Helicity states of two fragments: response of the H + Cl(²P) recoil anisotropy

Question

A model HCl molecule of zero angular momentum and even parity absorbs a linearly polarised photon in an electric-dipole transition. It separates into H(²S) and Cl(²P) with j = 3/2. Where the interaction ends, the summed angular momentum of the two atoms has projection ±1 on the interatomic axis, and Cl carries ±3/2. The recoil direction makes an angle θ with the polarisation and has the distribution

W(θ) = [1 + βP₂(cos θ)]/(4π),

with P₂ the Legendre polynomial. Predict the sign and size of the change in β when

(a) the kinetic energy is multiplied by 4;
(b) H is replaced by D;
(c) Cl carries ±1/2 instead of ±3/2, the sum staying ±1;
(d) Cl leaves with j = 1/2 at the same kinetic energy;
(e) the parity of the initial state is reversed;
(f) the summed projection is 0 instead of ±1;
(g) the kinetic energy is lowered towards zero.

1. Conventions

Motion is nonrelativistic and referred to the centre of mass. Nuclear spins are left out. Angular momenta are in units of ħ. Clebsch–Gordan coefficients ⟨j₁ m₁ j₂ m₂|j m⟩ and spherical harmonics Y(L,m) have Condon–Shortley phases.

Fragment 1 is Cl, with spin s₁ = j and intrinsic parity η₁ = −1 (configuration p⁵). Fragment 2 is H, with s₂ = 1/2 and η₂ = +1.

Fragment 1 moves along the unit vector n = (θ,φ), fragment 2 along −n. The helicities λ₁ and λ₂ are the spin projections on each fragment's own direction of motion. The total spin S therefore has projection λ = λ₁ − λ₂ on n.

Let U(n) be the spin rotation with Euler angles (φ,θ,0). Its matrix for angular momentum J is D(J;M,λ) = exp(−iMφ) d(J;M,λ), with d the Wigner function of θ. The phases of the helicity states are fixed by

|n;λ₁λ₂⟩ = |n⟩ U(n) |s₁ λ₁⟩|s₂ −λ₂⟩.

Two orthonormal bases have definite total angular momentum J, M. The Jacob–Wick basis, with |λ| ≤ J, is

|JM;λ₁λ₂⟩ = √[(2J+1)/(4π)] ∫dΩ D(J;M,λ)* |n;λ₁λ₂⟩.   (1)

The LS basis couples s₁ and s₂ to S, then the orbital angular momentum L and S to J:

|JM;LS⟩ = Σ ⟨L m S m′|J M⟩ ∫dΩ Y(L,m) |n⟩|S m′⟩,   (2)

with the sum over m and m′.

2. LS transformation

Take the overlap of (2) with (1). The spin factor is

⟨S m′|U(n)|s₁ λ₁⟩|s₂ −λ₂⟩ = D(S;m′,λ) ⟨s₁ λ₁ s₂ −λ₂|S λ⟩.

The orbital factor is Y(L,m)* = √[(2L+1)/(4π)] D(L;m,0). The Clebsch–Gordan series and the orthogonality of the D functions give

∫dΩ D(J;M,λ)* D(L;m,0) D(S;m′,λ) = [4π/(2J+1)] ⟨L m S m′|J M⟩⟨L 0 S λ|J λ⟩.

The remaining sum of ⟨L m S m′|J M⟩² over m and m′ is 1. Hence

⟨JM;LS|JM;λ₁λ₂⟩ = √[(2L+1)/(2J+1)] ⟨L 0 S λ|J λ⟩⟨s₁ λ₁ s₂ −λ₂|S λ⟩.   (3)

The coefficients are real and independent of M.

3. Parity

Inversion P reverses n, leaves the spins unchanged and supplies η₁η₂. An LS state thus has parity η₁η₂(−1)^L.

Reverse both helicities in (3). The first Clebsch–Gordan coefficient gains (−1)^(L+S−J), the second (−1)^(s₁+s₂−S). Their product is (−1)^L (−1)^(s₁+s₂−J), and s₁ + s₂ − J is an integer. Multiplying every LS component by (−1)^L therefore equals reversing the helicities and multiplying by (−1)^(J−s₁−s₂):

P|JM;λ₁λ₂⟩ = ε|JM;−λ₁,−λ₂⟩,   ε = η₁η₂(−1)^(J−s₁−s₂).   (4)

For half-integer helicities the two states in (4) are distinct. The normalised states of parity Π are

(|JM;λ₁λ₂⟩ + σ|JM;−λ₁,−λ₂⟩)/√2,   σ = Πε.   (5)

Their LS components are √2 times (3) if η₁η₂(−1)^L = Π, and zero otherwise.

4. Channels of H + Cl

Put z along the polarisation. The dipole operator is odd, of rank 1 and component 0. From zero angular momentum it produces J = 1, M = 0 and reverses the parity. The even initial state gives Π = −1 and even L; an odd one gives Π = +1 and odd L.

By (4) and (5), σ = Π for j = 3/2 and σ = −Π for j = 1/2. The condition |λ| ≤ 1 leaves three states of the form (5), labelled by their first term:

A: (λ₁,λ₂) = (3/2, 1/2), |λ| = 1
B: (λ₁,λ₂) = (1/2, −1/2), |λ| = 1
C: (λ₁,λ₂) = (1/2, 1/2), λ = 0

State A is absent for j = 1/2. Equations (3) and (5) give orthogonal matrices V, with rows (L,S) and helicity states as columns.

j = 3/2, Π = −1:

(L,S)     A           B           C
(0,1)     1/√2        −1/√6       1/√3
(2,1)     1/2         −1/(2√3)    −√(2/3)
(2,2)     1/2         √3/2        0

j = 3/2, Π = +1:

(L,S)     A           B           C
(1,1)     −√3/2       1/2         0
(1,2)     −√(3/20)    −3/√20      −√(2/5)
(3,2)     −1/√10      −√(3/10)    √(3/5)

j = 1/2, Π = −1:

(L,S)     B           C
(0,1)     √(2/3)      1/√3
(2,1)     1/√3        −√(2/3)

For j = 1/2, Π = +1 the triangle rule allows (1,0) and (1,1). Both have L = 1.

Different helicity states add incoherently in W when the spins are not observed. With w the probability of C, (1) gives

W(θ) = [3/(4π)] [w cos²θ + (1 − w) sin²θ/2],

since d(1;0,0)² = cos²θ and d(1;0,±1)² = sin²θ/2. Therefore

β = 3w − 1.   (6)

Define δ = β + 1 = 3w, the excess of β over its value for pure |λ| = 1.

5. Model of the separation

Assume that the fragments are free beyond a distance R and that the wave there is purely outgoing. Assume that on the sphere r = R it is proportional to a prescribed state χ, one of A, B, C, independent of energy and mass. On the sphere n is the direction from H to Cl. Position and momentum directions transform alike under rotations and inversion, so (3) to (5) apply. At infinity the two directions coincide, and the labels are helicities.

With reduced mass μ and kinetic energy E, put k = √(2μE)/ħ and x = kR. The outgoing radial solution is the spherical Hankel function of z = kr,

h_L(z) = (−i)^(L+1) exp(iz) g_L(z)/z,

g₀ = 1
g₁ = 1 + i/z
g₂ = 1 + 3i/z − 3/z²
g₃ = 1 + 6i/z − 15/z² − 15i/z³.

Each g_L tends to 1 at infinity. Between the sphere and infinity, each LS amplitude is thus divided by g_L(x), apart from a common factor. The final helicity amplitudes are

a ∝ Vᵗ diag[1/g_L(x)] V χ,   (7)

where Vᵗ is the transpose. A state χ that contains two values of L changes its helicity content on the way out.

6. Predictions by reasoning

For large x, 1/g_L = 1 − iL(L+1)/(2x) + O(1/x²). Then (7) becomes a ≈ χ − iL²χ/(2x), where the operator L² has the matrix Vᵗ diag[L(L+1)] V. For χ = A or B, to leading order in 1/x,

δ ≈ 3K²/(4x²),   K = ⟨C|L²|χ⟩.   (8)

The matrices of section 4 give, for both parities,

A, j = 3/2:   K = −√6
B, j = 3/2:   K = −√2 (1 + 2σ)
B, j = 1/2:   K = −√2 (1 + σ).

The pattern follows from L² = (J − S)². The part that changes λ is linear in the spins, so it changes one helicity by one unit. From (3/2, 1/2) this step reaches one term of C, namely (1/2, 1/2). From (1/2, −1/2) it reaches both terms, which interfere with the relative sign σ.

The reference case has j = 3/2, Π = −1 and χ = A. Thus K² = 6 and δ_ref ≈ 9/(2x²).

(a) Since x² ∝ E, δ falls to about 1/4 of δ_ref. β moves down towards −1.

(b) The electronic angular momenta are unchanged, and x² ∝ μ. δ falls in the ratio μ(HCl)/μ(DCl), about one half. β moves down.

(c) Now χ = B with σ = −1. The two amplitudes partly cancel and K² = 2. δ falls to about 1/3 of δ_ref. β moves down.

(d) Now χ = B with j = 1/2. Lowering s₁ by one unit reverses ε in (4), so σ = +1. The amplitudes add and K² = 8. δ rises to about 4/3 of δ_ref. β moves up.

(e) Reversing Π reverses σ. For A, K is unchanged, so there is no effect at order 1/x². Combined with (c), K² rises from 2 to 18: δ grows about ninefold, to about 3δ_ref. Combined with (d), K² falls from 8 to 0. In that case both channels have L = 1, (7) gives a ∝ χ, and β = −1 at every energy.

(f) For χ = C, w starts at 1 and β at 2. Probability passes to A and B, with K² = 6 and 2. Hence 2 − β ≈ 3(6 + 2)/(4x²) = 6/x². β rises by nearly 3 and stays below 2 by about (4/3)δ_ref.

(g) For small x, 1/g₂ ≈ −x²/3. The L = 0 wave dominates; it is isotropic, so β tends to 0. By (7) the amplitude of C is (1 − 1/g₂)/√6 and the squared norm is (1 + 1/|g₂|²)/2. The L = 2 term, which cancels the L = 0 term of C on the sphere, now adds to it. This gives β ≈ +2x²/3. Since β is negative at large x, it must change sign as E is lowered.

7. Calculation at any x

In each of the three matrices V, one value of L belongs to a single row v: L = 0 for Π = −1, and L = 3 for Π = +1. The other rows share one value L′. Orthogonality of V turns (7) into

a ∝ χ + (γ − 1)(v·χ) v,   γ = g_L′/g_L.

With q = (v·χ)², the squared norm is 1 + q(|γ|² − 1). For χ = A or B, and with v_C the entry of v in column C,

δ = 3q v_C² |γ − 1|² / [1 + q(|γ|² − 1)].

For Π = −1, v_C² = 1/3 and γ = g₂. Here |γ − 1|² = 9/x² + 9/x⁴ and |γ|² = 1 + 3/x² + 9/x⁴, so

δ = 9q(x² + 1)/(x⁴ + 3qx² + 9q).   (9)

The weight q of L = 0 is 1/2 for A, 1/6 for B with j = 3/2, and 2/3 for B with j = 1/2.

For Π = +1 and j = 3/2, v_C² = 3/5 and γ = g₁/g₃. The required moduli are

|g₁|² = 1 + 1/x²
|g₃|² = 1 + 6/x² + 45/x⁴ + 225/x⁶
|g₁ − g₃|² = 25(x⁴ + 3x² + 9)/x⁶.

They give

δ = 45q(x⁴ + 3x² + 9)/[x⁶ + (6 − 5q)x⁴ + 45(1 − q)(x² + 5)].   (10)

The weight q of L = 3 is 1/10 for A and 3/10 for B.

For χ = C with Π = −1, q = 1/3. The entries of v in columns A and B have squares summing to 2/3, so

2 − β = 6(x² + 1)/(x⁴ + x² + 3).   (11)

8. Numbers

Take masses of 1.008 amu for H, 2.014 amu for D and 34.97 amu for Cl. Take E = 10 meV and an assumed radius R = 3 Å. All values below belong to the model.

The reference case has x = 6.50. Equation (9) gives δ_ref = 0.105 and β = -0.895. The estimate (8) is δ_ref ≈ 0.107.

Change | β | β − β_ref | δ/δ_ref calculated | δ/δ_ref predicted
(a) 4E | -0.973 | -0.079 | 0.253 | 1/4
(b) D for H | -0.945 | -0.051 | 0.518 | 0.514
(c) χ = B | -0.964 | -0.069 | 0.342 | 1/3
(d) j = 1/2 | -0.861 | 0.033 | 1.32 | 4/3
(e) Π = +1 | -0.901 | -0.006 | 0.944 | 1
(c) and (e) | -0.694 | 0.201 | 2.91 | 3
(d) and (e) | −1 | -0.105 | 0 | 0

Every nonzero predicted ratio is met within 10 %.

For (e), the next order fixes the sign. Dividing (10) at q = 1/10 by (9) at q = 1/2 gives δ/δ_ref ≈ 1 − 2/x² = 0.953, so β moves down. The same parity reversal applied to B with j = 3/2 multiplies δ by 8.51, against the predicted 9.

For (f), (11) gives β = 1.858, a rise of 2.753. The shortfall from 2 is 1.35 times δ_ref, against the predicted 4/3.

For (g), put y = x² and q = 1/2 in (9):

β = 2y(3 − y)/(2y² + 3y + 9),

dβ/dy = 18(1 − y)(y + 3)/(2y² + 3y + 9)².

As E is lowered, β rises and passes through zero at y = 3, that is at E = 3ħ²/(2μR²) = 0.711 meV. It reaches its maximum of 2/7 at y = 1, where E = 0.237 meV. Below this energy the response to E has the opposite sign, and β returns to zero as 2y/3.

The reference case is compared with (c), (d), (e) and the combination of (c) and (e) in the plot, which shows β from (9) and (10) against E for HCl at R = 3 Å. All five curves approach −1 at high energy, where the estimate (8) applies. As E is lowered, the three curves with Π = −1 change sign, pass a maximum and return to zero as the L = 0 wave takes over, while the two with Π = +1 have no such wave and end at negative β.

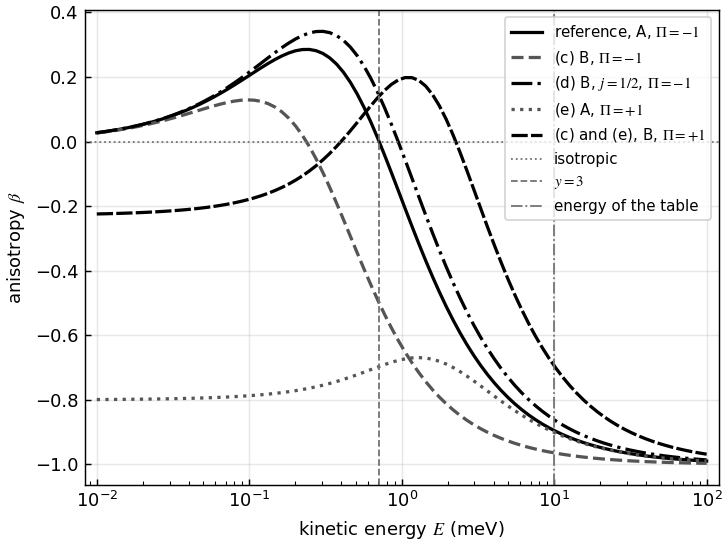

